On the model. A bead with friction coefficient γ moves without inertia along the line joining two optical traps. The traps are represented by U(x) = ΔU(1 − x²/xₘ²)², and

γ dx/dt = −U′(x) + A cos Ωt + √(2γD) ξ(t), ⟨ξ(t)ξ(t′)⟩ = δ(t − t′).

The noise ξ is Gaussian with zero mean. Its strength D is an energy, equal to k_B T for thermal noise. The curvature of U is k = 8ΔU/xₘ² in the wells and −k/2 at the barrier, so a well relaxes in the time τ = γ/k. Kramers' overdamped rate for one direction is

r = ν exp(−ΔU/D), ν = 1/(2√2 πτ).

On counting parameters. The six quantities ΔU, xₘ, γ, D, A and Ω contain three dimensions and leave three pure numbers:

b = ΔU/D, ε = Axₘ/D, z = Ω/(2r).

Any amplitude is xₘ times a function of these, and any rate is r times such a function. The two-state premises are b ≫ 1 (rare hops), Ωτ ≪ 1 (local equilibrium in each well) and ε ≪ b (tilt small against the barrier). Linear response adds ε ≪ 1. Since Ωτ = z exp(−b)/(√2 π), a slow force can have either small or large z.

On the 2 in 2r. Replace x by ±xₘ and put θ = Ωt. To first order the force changes the barriers by ±Axₘ cos θ, so the rates out of the wells at ±xₘ are taken as r exp(∓ε cos θ). The difference of the occupation probabilities, m = p₊ − p₋, then obeys

z dm/dθ = sinh(ε cos θ) − m cosh(ε cos θ). (1)

Without force m decays at the rate 2r, because a hop both empties one well and fills the other. To first order in ε the periodic solution is εm₁, with m₁ = Re[χ exp(iθ)] and χ = 1/(1 + iz). Hence ⟨x⟩ = xₘm = X cos(Ωt − φ), where

X = (Axₘ²/D) · 2r/√(4r² + Ω²) = εxₘ/√(1 + z²), φ = arctan(Ω/2r). (2)

On the frequency limits. Expanding (2) gives

z ≪ 1: X ≈ εxₘ(1 − z²/2), φ ≈ z − z³/3,

z ≫ 1: X ≈ (εxₘ/z)[1 − 1/(2z²)], φ ≈ π/2 − 1/z.

The leading asymptotes of X cross at Ω = 2r, where X = εxₘ/√2 and φ = π/4.

A second crossover comes from the motion that the replacement x = ±xₘ discards. Within a harmonic well the bead follows a slow force with amplitude A/k = εxₘ/(8b). The hopping amplitude X falls to this value at z = √(64b² − 1) ≈ 8b. There Ωτ ≈ (4√2/π) b exp(−b), which is small for b ≫ 1. Identifying X with the amplitude of the bead therefore requires z ≪ 8b, a stronger condition than Ωτ ≪ 1.

On the π in the signal-to-noise ratio. Let C(u) be the autocorrelation of x at time separation u, averaged over the phase of the drive. Define the two-sided spectrum S(ω) = ∫ C(u) exp(−iωu) du. The mean motion contributes (X²/2) cos Ωu to C, and thus the lines (π/2)X²[δ(ω − Ω) + δ(ω + Ω)] to S. To lowest order the remainder is the undriven correlation xₘ² exp(−2r|u|), which gives the background

B(ω) = 4rxₘ²/(4r² + ω²).

Gammaitoni's convention divides the weight of both lines by B(Ω):

SNR = πX²/B(Ω) = π(Axₘ/D)² r. (3)

Signal and background share one Lorentzian, so Ω cancels. This SNR has the dimension of a rate. The dimensionless ratio of one line to the background in a narrow band of angular width Δω is SNR/(2Δω).

On the first correction in the force. Inserting m = εm₁ + ε³m₃ into (1) gives

z dm₃/dθ + m₃ = (cos³θ)/6 − (m₁ cos²θ)/2.

The fundamental of the right side has the complex amplitude (1 − 2χ − χ*)/8, where the star denotes complex conjugation. The fundamental of m therefore has the amplitude εχ[1 + ε²(1 − 2χ − χ*)/8]. With Re χ = 1/(1 + z²), X is multiplied by

1 + ε²(z² − 2)/[8(1 + z²)], (4)

a correction that changes sign at z = √2.

The background changes at the same order. Because (1) is linear in m, the covariance of x starts from xₘ²(1 − m²) and decays at the instantaneous rate 2r cosh(ε cos θ). Averaging over phase to order ε² leaves the weight xₘ²[1 − ε²/(2(1 + z²))] and the rate 2r(1 + ε²/4). Together they multiply B(Ω) by 1 + ε²(z² − 3)/[4(1 + z²)]. Dividing the square of (4) by this factor gives

SNR ≈ πε²r {1 + ε²/[4(1 + z²)]}. (5)

The independence of Ω in (3) is thus a property of the lowest order.

On saturation. For z → 0, equation (1) gives m = tanh(ε cos θ), which approaches a square wave for 1 ≪ ε ≪ b. The fundamental of that wave has amplitude 4xₘ/π. The deficit arises near the zeros of cos θ, where the variable v = ε|cos θ| leads to the integral of v(1 − tanh v) from 0 to ∞, equal to π²/24. Hence

X ≈ (4xₘ/π)[1 − π²/(24ε²)].

The linear law X = εxₘ meets this plateau at ε = 4/π.

On the two optimal noise strengths. Vary D at fixed ΔU, xₘ, γ, A and Ω, and write ε = ab with constant a = Axₘ/ΔU. Then (3) becomes

SNR = πa²ν b² exp(−b).

Its logarithmic derivative, 2/b − 1, vanishes at b = 2. The maximum lies at D = ΔU/2 and has the height 4πa²ν exp(−2).

For the amplitude put L = ln(2ν/Ω), so that z = exp(b − L). For b well below L, X grows in proportion to b. For b well above L, it falls as b exp(−b). The logarithmic derivative 1/b − z²/(1 + z²) vanishes at b = b₀, where

z²(b₀ − 1) = 1, that is, b₀ = L − ½ ln(b₀ − 1).

For L ≫ 1 this gives b₀ ≈ L − ½ ln L. The amplitude optimum moves to weaker noise as the drive slows, while the maximum of (3) stays in place.

On which quantity is varied. If the traps are deepened at fixed D, xₘ, γ, A and Ω, then ε is constant and ν is proportional to b. The rate goes as b exp(−b) and decreases for all b > 1. Both (2) and (3) increase with r, so in this range neither has a maximum as a function of trap depth.

On a barrier of 2D. Kramers' flux-over-population rate, before the limit of large b is taken, is given by

1/r = (γ/D) ∫ exp(U/D) dx · ∫ exp(−U/D) dx,

with the first integral from −xₘ to xₘ and the second from −∞ to 0. With y = x/xₘ, U/ΔU is 1 − 2y² + y⁴. The Gaussian at the barrier has ⟨y²⟩ = 1/(4b), and the first integral gains the relative correction b⟨y⁴⟩ = 3/(16b). With s = y + 1, U/ΔU is 4s² − 4s³ + s⁴. The Gaussian in the well has ⟨s²⟩ = 1/(8b), and the second integral gains 8b²⟨s⁶⟩ − b⟨s⁴⟩ = 3/(16b). Thus

r ≈ ν exp(−b)[1 − 3/(8b)]. (6)

At b = 2 the correction is 3/16 of the rate. The position D = ΔU/2 therefore belongs to (3) with the Arrhenius rate and is not covered by the premise b ≫ 1. The amplitude optimum satisfies that premise when L ≫ 1.

On the sizes. For a model of a silica bead in water, assume a radius R = 500 nm, a viscosity η = 0.001 Pa s, xₘ = 500 nm and ΔU = 150 meV. All results below are the model's. Stokes' law for a no-slip sphere in creeping flow through an unbounded liquid gives γ = 6πηR, so at fixed b and ΔU the crossover 2r scales as 1/(ηRxₘ²).

At T = 300 K, D = 25.9 meV, b = 5.80 and τ = 0.0123 s, and the Arrhenius rate is r = 0.0277 s⁻¹. A force amplitude A = 2.0 × 10⁻¹⁵ N gives ε = 0.241, and (2) yields

Ω = 0.002 s⁻¹: z = 0.0360, X = 121 nm, φ = 2.06°

Ω = 0.02 s⁻¹: z = 0.360, X = 114 nm, φ = 19.8°

Ω = 0.2 s⁻¹: z = 3.60, X = 32.3 nm, φ = 74.5°

Equation (3) gives SNR = 0.00508 s⁻¹ for all three. The first frequency crossover is at Ω = 0.0555 s⁻¹. The second is at 2.57 s⁻¹, where X = A/k = 2.60 nm and Ωτ = 0.0316. The saturation crossover is at A = 1.05 × 10⁻¹⁴ N.

At the middle frequency, (4) lowers X by 1.2% and (5) raises the SNR by 1.3%, while (6) lowers r by 6.5%. With the Arrhenius rate and fixed γ, the amplitude at this frequency peaks at b₀ = 6.02, or D = 24.9 meV. Formula (3) peaks at D = 75 meV, where it is 5.32 times its value at 300 K.

The amplitude (2) at the three drive frequencies is compared with the SNR (3) as D varies, each divided by its own maximum, with the Arrhenius rate and with ΔU = 150 meV, xₘ, γ and A fixed. The amplitude peak moves to weaker noise as the drive slows, whereas one SNR curve serves all three frequencies. Its broad maximum at D = 75 meV lies above all three amplitude optima in D, where the premise b ≫ 1 no longer holds.

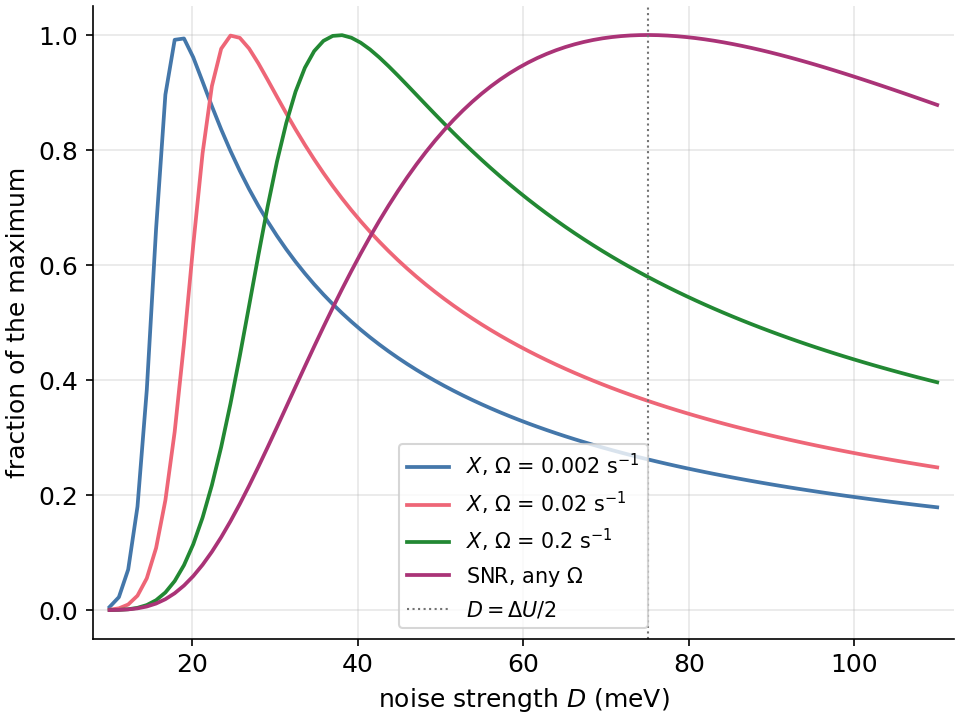

